Problem 1. The invariance condition

Lecturer: A finite point group G of order |G| acts on a level of d orthonormal states through unitary operators, U(g)|j⟩ = Σ_i |i⟩ D_ij(g). We leave out spin and the coupling to other levels. A classical field K, such as a strain, perturbs the level, and g carries this field into gK. Our premise is that turning the states and the field together changes no matrix element of the Hamiltonian Ĥ, so U(g)Ĥ(K)U(g)⁻¹ = Ĥ(gK). Find the condition on the d × d matrix H(K) of Ĥ(K) within the level.

Solution.

Student: Shouldn't H simply commute with every D(g)?

Lecturer: The premise gives that for the operations with gK = K, but a general g changes the field. Since U(g) maps the level onto itself, it commutes with the projector on the level. Projecting the premise therefore gives D(g)H(K)D(g)⁻¹ = H(gK). This holds for every K, so we may replace K by g⁻¹K:

D(g) H(g⁻¹K) D(g)⁻¹ = H(K).   (1)

Student: That says the same thing with one more inverse. What have we gained?

Lecturer: The left side defines a linear operation T(g) on matrix functions of K. Applying T(h) and then T(g) gives D(g)D(h)H(h⁻¹g⁻¹K)D(h)⁻¹D(g)⁻¹, which is T(gh) applied to H. So T is a representation of G, and (1) asks for the vectors that it leaves fixed.

Problem 2. Sorting matrices and field functions

Lecturer: Choose N linearly independent functions K_j of the field, for example its components or their products of a given degree, and write H = Σ_j Y_j K_j*. The Y_j are constant matrices, and the star means complex conjugation. The set must be closed under G, and our convention is that replacing K by g⁻¹K turns K_j into Σ_i K_i M_ij(g). Write χ_D = tr D and χ_K = tr M. Split the matrices and the functions into irreducible sets.

Solution.

Student: The states transform with D. Why wouldn't the matrices do the same?

Lecturer: A matrix has a ket and a bra. Because D is unitary,

D |i⟩⟨j| D⁻¹ = Σ_kl |k⟩⟨l| D_ki D_lj*.

The d² matrices |i⟩⟨j| thus carry the product D × D*, whose character is Σ_ij D_ii D_jj* = |χ_D|².

Every representation of a finite group over the complex numbers is a direct sum of irreducible ones, and these can be taken unitary. For each irreducible representation c fix one set of unitary matrices Γ(c,g), with character χ_c. We can then choose basis matrices X_l and combinations K_l of the functions such that

D(g) X_l(c,α) D(g)⁻¹ = Σ_k X_k(c,α) Γ_kl(c,g),
K_l(c,β) → Σ_k K_k(c,β) Γ_kl(c,g) under K → g⁻¹K.   (2)

Student: What are α and β for?

Lecturer: The same c can occur more than once. The label α counts its p_c copies in D × D*, and β counts its q_c copies among the functions. In terms of characters,

|χ_D|² = Σ_c p_c χ_c,   χ_K = Σ_c q_c χ_c.   (3)

Problem 3. The form of the Hamiltonian

Lecturer: Find all solutions of (1) that can be built from this set of functions.

Solution.

Student: I can multiply any X by any K*. I don't see what stops me from mixing different representations.

Lecturer: Keep all the products for now, since they form a basis for H. Take one set of matrices (c,α) and one set of functions (c′,β), and write their contribution as

Σ_ll′ A_ll′ X_l(c,α) K_l′(c′,β)*.

By (2), T(g) maps this expression into one of the same kind, with the coefficient matrix A replaced by Γ(c,g) A Γ(c′,g)†. Each such block must therefore be invariant by itself:

Γ(c,g) A = A Γ(c′,g) for every g.

Schur's lemma gives A = 0 when c and c′ are inequivalent. When c = c′ it makes A a multiple of the unit matrix, because we used the same Γ for both sets. Hence

H(K) = Σ_c Σ_αβ a(c,α,β) Σ_l X_l(c,α) K_l(c,β)*.   (4)

Each term satisfies (1) for any value of its constant a(c,α,β). If no representation is repeated, α and β drop out and one constant a_c remains for each c present on both sides.

Student: Is the star more than decoration?

Lecturer: Take the cyclic group of order 3, with ω = exp(2πi/3) and D(g) = diag(1, ω) for the generator. The matrix X = |2⟩⟨1| acquires the factor ω. Let a function K₁ acquire ω as well, as (2) demands. Then XK₁* is invariant, while XK₁ acquires ω² and violates (1). For real functions the star can be dropped.

Problem 4. Counting the constants

Lecturer: Find the number n of independent constants without constructing any X.

Solution.

Lecturer: Average T over the group, Π = (1/|G|) Σ_g T(g). Multiplication by T(h) permutes the terms, so T(h)Π = Π and Π² = Π. Every vector in the range of Π is invariant, and Π leaves every invariant unchanged. Thus Π projects on the invariants, and their number is its trace. On the products of matrices with the K_j*, T acts as D × D* × M*. The trace of a direct product is the product of the traces, so

n = (1/|G|) Σ_g χ_K(g)* |χ_D(g)|².   (5)

Inserting (3) and using the orthogonality of characters gives n = Σ_c p_c q_c, which is the number of constants in (4).

Student: But those constants are complex. Haven't you hidden 2n real parameters?

Lecturer: We have yet to require that H be Hermitian. Suppose the set has a basis of real functions, as the polynomials of a given degree in a real field do. Then H† is built from the same set, and the adjoint of (1) shows that it is invariant whenever H is. Every invariant can be written uniquely as H₁ + iH₂, with the Hermitian invariants H₁ = (H + H†)/2 and H₂ = (H − H†)/(2i). The Hermitian invariants therefore take half of the 2n real dimensions. Equation (5) counts real constants, before time reversal is imposed.

Problem 5. The count for Cu²⁺ in MgO

Lecturer: Model Cu²⁺ as one d hole on a cation site of rock-salt MgO, with symmetry O_h and the coordinate axes along the cube edges. The nuclei are held at the positions set by a homogeneous strain ε, which a rotation R carries into RεRᵀ. The level is the Eg doublet, with real orbitals

u ∝ (2z² − x² − y²)/√6,   v ∝ (x² − y²)/√2,

and energies are measured from the unstrained level. How many constants describe the terms linear in ε?

Solution.

Lecturer: Inversion changes neither the orbitals nor the strain, so the average over O_h equals the average over its 24 rotations. These are generated by C₄: (x,y,z) → (−y,x,z) and C₃: (x,y,z) → (z,x,y). A function transforms as f(r) → f(g⁻¹r). Thus C₄ exchanges x² and y², while C₃ sends x² to y², y² to z² and z² to x². Substitution gives

C₄: u → u,   v → −v,
C₃: u → −u/2 + (√3/2)v,   v → −(√3/2)u − v/2.   (6)

With the Pauli matrices in the basis (u,v) and the unit matrix I, this reads D(C₄) = σ_z and D(C₃) = −I/2 − i(√3/2)σ_y. A half turn C₂ about a cube axis leaves both orbitals unchanged. The half turn C₂′ about [110] acts on them as C₄ does.

Student: And for the strain I need 6 × 6 matrices?

Lecturer: Their traces suffice. A vector has the character χ_V = 1 + 2cos φ for a rotation through φ. The strain transforms like the symmetric products of vector components. If R has the eigenvalues λ_i, these products have the trace Σ λ_iλ_j over i ≤ j, so χ_ε(g) = [χ_V(g)² + χ_V(g²)]/2. With the size of each class in front of its symbol:

class      1   8C₃   3C₂   6C₄   6C₂′
χ_D        2    −1     2     0     0
|χ_D|²     4     1     4     0     0
χ_V        3     0    −1     1    −1
χ_ε        6     0     2     0     2

Equation (5) gives

n = (6·4 + 3·2·4)/24 = 2.

Student: Six strain components times four Hermitian matrices, and two constants survive? Could the count even be zero?

Lecturer: It can. A magnetic field is even under inversion and has the character χ_V on rotations, so n = (3·4 − 3·1·4)/24 = 0. The orbital doublet has no term linear in a magnetic field.

Problem 6. The two invariants

Lecturer: Construct the strain Hamiltonian and find its eigenvalues.

Solution.

Lecturer: Conjugate the four basis matrices with the generators. The matrix I is unchanged and belongs to A1g. The matrix σ_y is unchanged by C₃ and reversed by C₄, so it belongs to A2g. For the other two, C₄ keeps σ_z and reverses σ_x, while C₃ gives

σ_z → −σ_z/2 − (√3/2)σ_x,   σ_x → (√3/2)σ_z − σ_x/2.

Student: Then (σ_z, σ_x) is my Eg pair.

Lecturer: Compare it with (6): both terms in √3 have the wrong sign. Equation (4) requires the same Γ for matrices and functions, and the pair that obeys (6) is X_u = −σ_z, X_v = σ_x. So D × D* = A1g + A2g + Eg.

The diagonal strains transform like x², y² and z², which gives the A1g function t and the Eg pair

t = ε_xx + ε_yy + ε_zz,
e_u = (2ε_zz − ε_xx − ε_yy)/√6,   e_v = (ε_xx − ε_yy)/√2.

The three shears form T2g, which has no partner among the matrices. Equation (4) becomes

H = a t I + b(−e_u σ_z + e_v σ_x),   (7)

with real a and b.

Student: A shear lowers the symmetry too. I don't believe that it drops out.

Lecturer: Test it directly. The half turn about x reverses ε_xy and has D = I. By (1), the matrix multiplying ε_xy equals its own negative and vanishes. The half turns about y and z dispose of ε_yz and ε_zx in the same way.

Since σ_z and σ_x anticommute, the square of the bracket in (7) is (e_u² + e_v²)I. The bracket is also traceless, so the energies and their splitting are

E± = a t ± |b| √(e_u² + e_v²),   Δ = 2|b| √(e_u² + e_v²).   (8)

Problem 7. Time reversal

Lecturer: Without spin and with real orbitals, time reversal acts as complex conjugation. It leaves a strain unchanged, so we require H(ε)* = H(ε). Find its effect on the linear terms and on the terms cubic in e_u and e_v.

Solution.

Student: Equation (7) is real already. Doesn't that make the condition redundant?

Lecturer: At linear order it removes nothing, but a real Hermitian matrix is symmetric, so σ_y is excluded at every order. For real D and real functions that are even under time reversal, we repeat Problem 4 on the symmetric matrices. This replaces |χ_D|² in (5) by [χ_D(g)² + χ_D(g²)]/2, with the values 3, 0, 3, 1, 1 in the order of the table. For the linear strain terms the count is (6·3 + 3·2·3 + 6·2·1)/24 = 2, as before.

For the cubic terms put w = e_u − ie_v. By (6), C₃ multiplies w by ω, and C₄ turns it into w*. The functions w³, w²w*, w(w*)² and (w*)³ acquire the factors 1, ω, ω*, 1 under C₃, and are exchanged in pairs by C₄ and C₂′. Their character is therefore 4, 1, 4, 0, 0, and (5) gives

n = (4·4 + 8·1·1 + 3·4·4)/24 = 3.

The three invariants are

Re(w³) I,   |w|²(−e_u σ_z + e_v σ_x),   Im(w³) σ_y.

In the last one both factors are unchanged by C₃ and reversed by C₄. It satisfies (1) and is Hermitian, but it is imaginary, so time reversal forbids it. The count on symmetric matrices agrees: (4·3 + 3·4·3)/24 = 2.

Problem 8. The doublet under uniaxial stress

Lecturer: Compress the crystal with a stress P = 100 MPa along a unit vector ν. Assume linear elasticity, and take the strain at the ion to be that of the bulk. For MgO use C₁₁ = 306 GPa and C₁₂ = 95 GPa, compiled values listed by Råsander (2015). For the couplings assume the model values a = −2 eV and b = −1 eV. Find the shift and splitting given by (7) for ν along [001], [110] and [111].

Solution.

Lecturer: With tension counted positive, the stress tensor is s_ij = −Pν_iν_j. Hooke's law for a cubic crystal gives s_xx = C₁₁ε_xx + C₁₂(ε_yy + ε_zz) and its cyclic partners, while each shear strain is proportional to its own shear stress. The sum and the differences of the three diagonal equations yield

t = −P/(C₁₁ + 2C₁₂),
e_u = −P(2ν_z² − ν_x² − ν_y²)/[√6 (C₁₁ − C₁₂)],
e_v = −P(ν_x² − ν_y²)/[√2 (C₁₁ − C₁₂)].

The vectors (−1,−1,2)/√6, (1,−1,0)/√2 and (1,1,1)/√3 are orthonormal. The component of (ν_x², ν_y², ν_z²) along the third is 1/√3, so the squares of its other two components add to ν_x⁴ + ν_y⁴ + ν_z⁴ − 1/3. Equation (8) then gives

Δ = [2|b|P/(C₁₁ − C₁₂)] √(ν_x⁴ + ν_y⁴ + ν_z⁴ − 1/3).   (9)

For every direction t = −2.02 × 10⁻⁴, and the centre of the model doublet shifts by 0.403 meV. In all three directions e_v = 0, so H is diagonal in u and v.

Along [001], e_u = −3.87 × 10⁻⁴ and Δ = 0.774 meV, with the hole state u lower.
Along [110], e_u = 1.93 × 10⁻⁴ and Δ = 0.387 meV, with the hole state v lower.
Along [111], e_u = 0 and Δ = 0.

Student: You assumed a and b, so those energies belong to the model. What has symmetry predicted?

Lecturer: The dependence on direction. The square root in (9) is √(2/3) for [001] and √(1/6) for [110], and e_u has opposite signs in the two cases. For any nonzero b, the [110] splitting is half the [001] splitting and the order of the states is reversed. One splitting at a known stress along [001] fixes |b|, and with it the linear splitting for every direction.

Equation (7) stays diagonal as we turn ν from [001] through [111] to [110], since e_v = 0 all the way, and the plot shows its energies at − be_u for u and at + be_u for v against the angle θ from [001], with P = 100 MPa and the assumed a = −2 eV and b = −1 eV. The centre stays at 0.403 meV while the splitting falls from 0.774 meV at [001] to zero at [111], where θ = 54.7°. There the levels cross, and they reach [110] in the reverse order with half the [001] splitting.

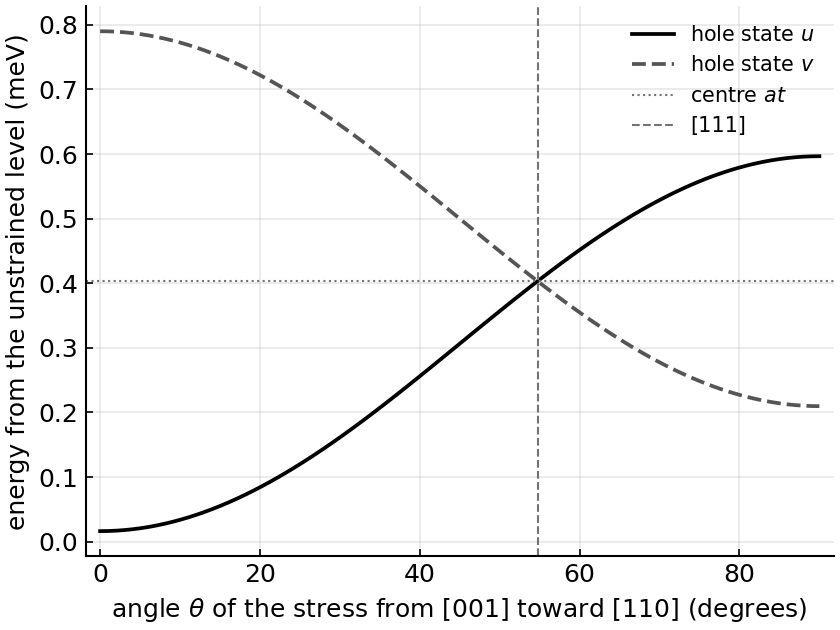

Student: Then I would expect higher powers of the strain to split the doublet along [111].

Lecturer: Go back to (1). That stress produces three equal diagonal strains and three equal shears, so C₃ leaves the strain unchanged. Hence H commutes with D(C₃), and therefore with σ_y, which makes it a combination of I and σ_y. Time reversal removes σ_y. In this model the doublet stays degenerate under [111] stress at every order in the strain.